\section*{Purge flow as a barrier to back-diffusion}

A purge stream leaving a wafer pod through an open tube holds back oxygen from the room. With uniform purge velocity $u$, the oxygen excess falls along the tube by the factor $e^{-uL/D}$. At fixed temperature and fixed throughput this factor does not depend on pressure. This page derives the result, its limits and its crossovers.

\subsection*{Premises and conventions}

\begin{itemize}
\item The round tube has length $L$, radius $a$ and area $A=\pi a^2$. The coordinate $x$ runs upstream, from the mouth at $x=0$ to the pod at $x=L$.
\item The gas is an isothermal, steady binary mixture of oxygen and nitrogen with number density $n$. $X$ is the mole fraction of oxygen, fixed at $X_0$ at the mouth.
\item $u$ is the total molecular flux towards the mouth divided by $n$. The throughput is $Q=puA$.
\item Transport is by ordinary diffusion and flow. Buoyancy, thermal diffusion and pressure diffusion are left out.
\item In the continuum regime $D=C/p$, with $C$ constant at fixed temperature and independent of composition.
\item The pod is well mixed and neither releases nor absorbs oxygen. The purge supply carries the oxygen fraction $X_s<X_0$.
\end{itemize}

\subsection*{The barrier in uniform flow}

In steady state, the oxygen that enters with the supply leaves through the tube. The oxygen flux in the $+x$ direction is therefore
\begin{equation}
-nD\frac{dX}{dx}-nuX=-nuX_s .
\label{flux}
\end{equation}
With $X(0)=X_0$, the solution at the pod is
\begin{equation}
X_L=X_s+(X_0-X_s)\,e^{-\mathrm{Pe}},\qquad
\mathrm{Pe}=\frac{uL}{D}=\frac{QL}{AC}.
\label{main}
\end{equation}
For a clean supply, $X_s=0$, this gives $X_L/X_0=e^{-\mathrm{Pe}}$. If the pressure varies along the tube, the exponent is $\int_0^L (u/D)\,dx$. Since $u=Q/(Ap)$ and $D=C/p$, the local pressure cancels and the exponent is unchanged.

\subsection*{Dimensional analysis}

Let $\theta=(X_L-X_s)/(X_0-X_s)$ be the transmitted excess. It can depend on $Q$, $C$, $L$, $a$ and $p$. The dimensions of $Q$ are pressure $\times$ length$^3$/time, and those of $C$ are pressure $\times$ length$^2$/time. A dimensionless product must contain $Q$ and $C$ with opposite powers, because time occurs in these two alone. Their pressure dimensions then cancel as well, so the power of $p$ is zero. Hence
\begin{equation}
\theta=F\!\left(\varepsilon,\frac{L}{a}\right),\qquad
\varepsilon=\frac{ua}{D}=\frac{Q}{\pi aC},\qquad
\mathrm{Pe}=\varepsilon\frac{L}{a}.
\label{groups}
\end{equation}
This argument also covers a velocity profile that varies across the tube, provided that its shape brings in no further dimensional parameter. Uniform flow is the special case in which $F$ depends on the product $\varepsilon L/a$.

\subsection*{Weak and strong barriers}

For $\mathrm{Pe}\ll1$, expansion of (\ref{main}) gives
\begin{equation}
X_L=X_0-(X_0-X_s)\left(\mathrm{Pe}-\tfrac12\mathrm{Pe}^2+\cdots\right).
\end{equation}
The protection starts linearly in $Q$ and in $L$. For large $\mathrm{Pe}$ the pod approaches the supply purity:
\begin{equation}
X_L=X_s\left[1+\left(\frac{X_0}{X_s}-1\right)e^{-\mathrm{Pe}}\right].
\end{equation}
There are two crossovers. The first, at $\mathrm{Pe}=1$, separates the linear from the exponential range. At the second, back-diffusion and supply contribute equally:
\begin{equation}
\mathrm{Pe}_s=\ln\!\left(\frac{X_0}{X_s}-1\right),\qquad X_0>2X_s .
\end{equation}
Beyond $\mathrm{Pe}_s$ the supply is the larger contribution, and more flow cannot bring the pod below $X_s$.

The parameters enter the exponent as follows.
\begin{itemize}
\item \emph{Length.} The excess falls tenfold over each length $AC\ln 10/Q$.
\item \emph{Radius.} At fixed $Q$, $\mathrm{Pe}\propto a^{-2}$. At fixed $u$, $\mathrm{Pe}$ does not depend on $a$.
\item \emph{Flow.} Since $d\ln\theta/d\ln Q=-\mathrm{Pe}$, a strong barrier is sensitive to flow errors.
\end{itemize}

\subsection*{What is held fixed when pressure changes}

At fixed $Q$, a lower pressure raises $u$ and $D$ by the same factor. At fixed volume flow $uA$ the velocity stays constant, and
\begin{equation}
\mathrm{Pe}=\frac{uL}{C}\,p,\qquad
\theta=1-\frac{uL}{C}\,p+\cdots\quad\text{for}\quad p\ll p_1=\frac{C}{uL}.
\end{equation}
The barrier is then weak below $p_1$ and exponential above it.

Both statements need the continuum premise. Define a mean free path $\lambda$ by $D=\bar v\lambda/3$, where $\bar v=\sqrt{8k_BT/(\pi m)}$ is the mean thermal speed of oxygen. The premise is $\lambda\ll a$, or
\begin{equation}
p\gg p_K=\frac{3C}{\bar v a}.
\end{equation}
The same definition gives $u/\bar v=\varepsilon\lambda/(3a)$. In the continuum regime with $\varepsilon$ of order one, the purge is therefore slow compared with the thermal motion.

\subsection*{Parabolic flow: the equation for the decay rate}

Now let the velocity be $2u(1-s^2)$ with $s=r/a$, so that $u$ is its mean. Far from the ends of a long tube, the excess follows the slowest mode $f(s)e^{-kx}$. With $\kappa=ka$ and $g=\kappa\varepsilon$, the transport equation becomes
\begin{equation}
-\frac1s\frac{d}{ds}\!\left(s\frac{df}{ds}\right)+2g(1-s^2)f=\kappa^2f,
\qquad f'(1)=0 .
\label{mode}
\end{equation}
For given $g$, the lowest eigenvalue $\lambda_0(g)$ equals $\kappa^2$, and then $\varepsilon=g/\kappa$. The trial function $f=1$ has the Rayleigh quotient $g$ and is not an eigenfunction for $g>0$. Hence $\kappa^2<\kappa\varepsilon$, so $k<u/D$: at equal mean velocity, the parabolic profile gives the slower decay.

\paragraph{Small $\varepsilon$.} Write $f=1+gf_1$ and $\lambda_0=g+\lambda_2g^2$. At first order, the radial Laplacian of $f_1$ must equal $1-2s^2$, which gives $f_1=s^2/4-s^4/8$ up to a constant. Averaging (\ref{mode}) over the cross-section at second order gives
\begin{equation}
\lambda_2=\int_0^1(1-2s^2)f_1\,2s\,ds=-\frac1{48},
\qquad
k=\frac uD\left(1-\frac{\varepsilon^2}{48}+\cdots\right).
\label{small}
\end{equation}
The exponent $kL$ thus loses $\mathrm{Pe}\,\varepsilon^2/48=(L/a)\varepsilon^3/48$. This leading loss reaches one at $\varepsilon_e=(48a/L)^{1/3}$. A long tube therefore reveals the profile at a smaller $\varepsilon$.

\paragraph{Large $\varepsilon$.} The mode retreats to the slow gas at the wall. Put $1-s=\delta\eta$ with $\delta=(4g)^{-1/3}$ and $\mu=\kappa^2\delta^2$. To first order in $\delta$,
\begin{equation}
f''-(\eta-\mu)f=\delta\left(f'-\tfrac12\eta^2f\right).
\label{wall}
\end{equation}
At leading order $f_0=\mathrm{Ai}(\eta-\mu_0)$. The wall condition $\mathrm{Ai}'(-\mu_0)=0$ has the smallest root $\mu_0=$ 1.0188. Now set $\mu=\mu_0+\mu_1\delta$, multiply the first-order part of (\ref{wall}) by $f_0$ and integrate over $\eta$ from 0 to infinity:
\begin{equation}
\mu_1\int f_0^2\,d\eta=-\tfrac12f_0(0)^2-\tfrac12\int\eta^2f_0^2\,d\eta .
\end{equation}
The Airy equation gives the two integrals as $\mu_0f_0(0)^2$ and $(8\mu_0^3/15+1/5)f_0(0)^2$. Hence
\begin{equation}
\mu_1=-\frac1{\mu_0}\left(\frac35+\frac{4\mu_0^3}{15}\right).
\end{equation}
From $\kappa=(4\varepsilon)^{1/2}(\mu_0+\mu_1\delta)^{3/4}$, with $\delta$ at leading order, follows
\begin{equation}
\kappa=2\mu_0^{3/4}\sqrt{\varepsilon}-b+\cdots,\qquad
b=\frac{9}{20\mu_0^{3/2}}+\frac{\mu_0^{3/2}}5 .
\label{large}
\end{equation}
Here $b=$ 0.643. The decay rate now grows as the square root of the flow. At fixed $Q$ the leading exponent varies as $a^{-3/2}$, in place of $a^{-2}$. The leading terms of (\ref{small}) and (\ref{large}) meet at
\begin{equation}
\varepsilon_c=4\mu_0^{3/2},
\end{equation}
which is 4.11.

\paragraph{Between the limits.} Expand $f$ in Legendre polynomials $P_i(2s^2-1)$ and average over the cross-section. The gradient matrix has entries $4m(m+1)$ with $m=\min(i,j)$. The flow matrix is $g$ times a matrix with diagonal entries $1/(2i+1)$ and, for $|i-j|=1$, entries $-M/(4M^2-1)$ with $M=\max(i,j)$. The overlap matrix is diagonal with entries $1/(2i+1)$. With 40 polynomials, the lowest eigenvalue gives the table below. The columns marked ``small'' and ``large'' hold the two-term forms (\ref{small}) and (\ref{large}). The last column is the throughput in Pa\,m$^3$/s for the model pod of the next section.

\begin{center}
\begin{tabular}{cccccc}
$g$ & $\varepsilon$ & $\kappa$ & small & large & $Q$ \\
\hline
0.1 & 0.317 & 0.316 & 0.316 & -- & 0.00994 \\
1 & 1.01 & 0.990 & 0.989 & -- & 0.0317 \\
10 & 3.47 & 2.89 & 2.60 & 3.13 & 0.109 \\
100 & 14.4 & 6.96 & -- & 7.04 & 0.451 \\
1000 & 64.2 & 15.6 & -- & 15.6 & 2.02 \\
\end{tabular}
\end{center}

\subsection*{Numbers for a nitrogen-purged wafer pod}

The model exhaust has $L=$ 50 mm and $a=$ 5 mm. It runs at 100 kPa and 300 K with $Q=$ 0.03 Pa\,m$^3$/s. The assumed diffusion coefficient at this pressure is 0.2 cm$^2$/s. The assumed oxygen fractions are 0.21 at the mouth and 1 ppm in the supply. All results below are those of this model.

The mean velocity is 3.82 mm/s, with $\mathrm{Pe}=$ 9.55 and $\varepsilon=$ 0.955. In uniform flow the transmitted excess is $\theta=$ 7.13 × 10⁻⁵, and the pod contains 16.0 ppm of oxygen. The excess falls tenfold every 12.1 mm. A flow lower by one tenth multiplies the excess by 2.60.

The throughput $Q$ is varied in the figure for uniform flow, with $L=$ 50 mm, $a=$ 5 mm, a pressure of 100 kPa, $D=$ 0.2 cm$^2$/s and oxygen fractions of 0.21 at the mouth and 1 ppm in the supply. On the logarithmic scale the back-diffusion contribution falls as a straight line and meets the supply level at $Q=$ 0.0385 Pa\,m$^3$/s. Beyond this crossover the oxygen fraction in the pod levels off at $X_s$.

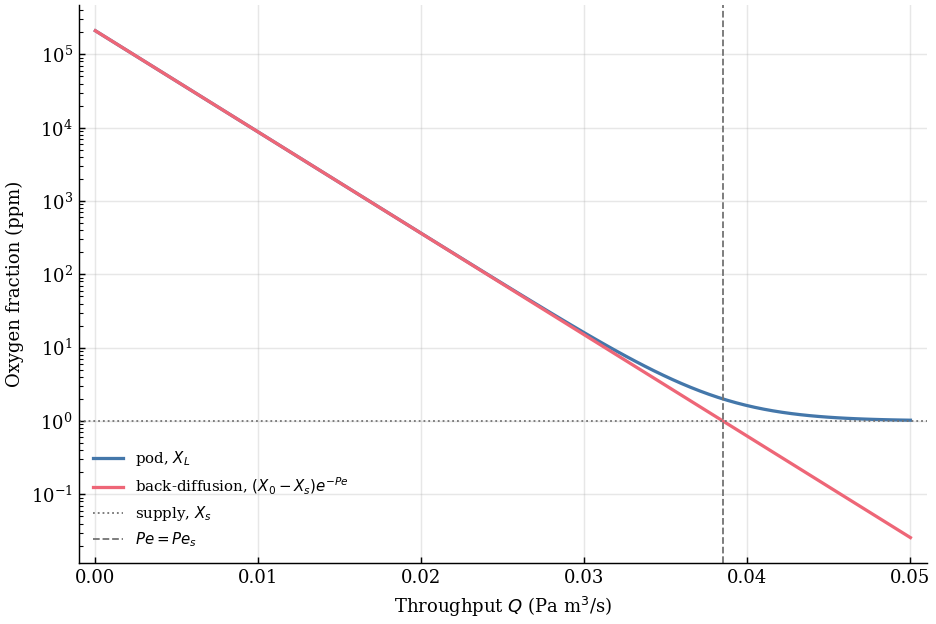

For parabolic flow, (\ref{small}) lowers the exponent to 9.37. The decay factor $e^{-kL}$ is then larger than $e^{-\mathrm{Pe}}$ by a factor of 1.20. This comparison leaves out the amplitude factors set by the two ends of the tube.

The crossovers in throughput, at fixed geometry, come in this order:

\begin{center}
\begin{tabular}{lc}
Crossover & $Q$ (Pa\,m$^3$/s) \\
\hline
Linear to exponential, $\mathrm{Pe}=1$ & 0.00314 \\
Back-diffusion equals supply, $\mathrm{Pe}_s$ & 0.0385 \\
Leading profile loss equals one, $\varepsilon_e$ & 0.0530 \\
Core to wall regime, $\varepsilon_c$ & 0.129 \\
\end{tabular}
\end{center}

The chosen flow lies between the first two. At this flow, the core-to-wall crossover would be reached by narrowing the tube to a radius of 1.16 mm.

For the pressure limits, an oxygen mass of 32 amu gives $p_K=$ 2.69 Pa. If the volume flow is held at its present value, the barrier becomes weak below $p_1=$ 10.5 kPa. This lies above $p_K$, so the weakening begins within the continuum regime. If $Q$ is held instead, the exponent at $p_1$ is still 9.55.

\subsection*{Flow needed for a target purity}

Let $X_t$ be the allowed fraction in the pod, with $X_s<X_t<X_0$. The required exponent is
\begin{equation}
w=\ln\frac{X_0-X_s}{X_t-X_s}.
\end{equation}
Uniform flow needs $Q=ACw/L$. For parabolic flow, setting $kL=w$ in (\ref{small}) and inverting to the same order gives
\begin{equation}
Q=\frac{ACw}{L}\left[1+\frac1{48}\left(\frac{aw}{L}\right)^2+\cdots\right].
\end{equation}
A target of 10 ppm requires $w=$ 10.1. The uniform-flow estimate is 0.0316 Pa\,m$^3$/s, and the profile correction raises it to 0.0323 Pa\,m$^3$/s. At fixed temperature, both values hold at any pressure that satisfies the continuum premise.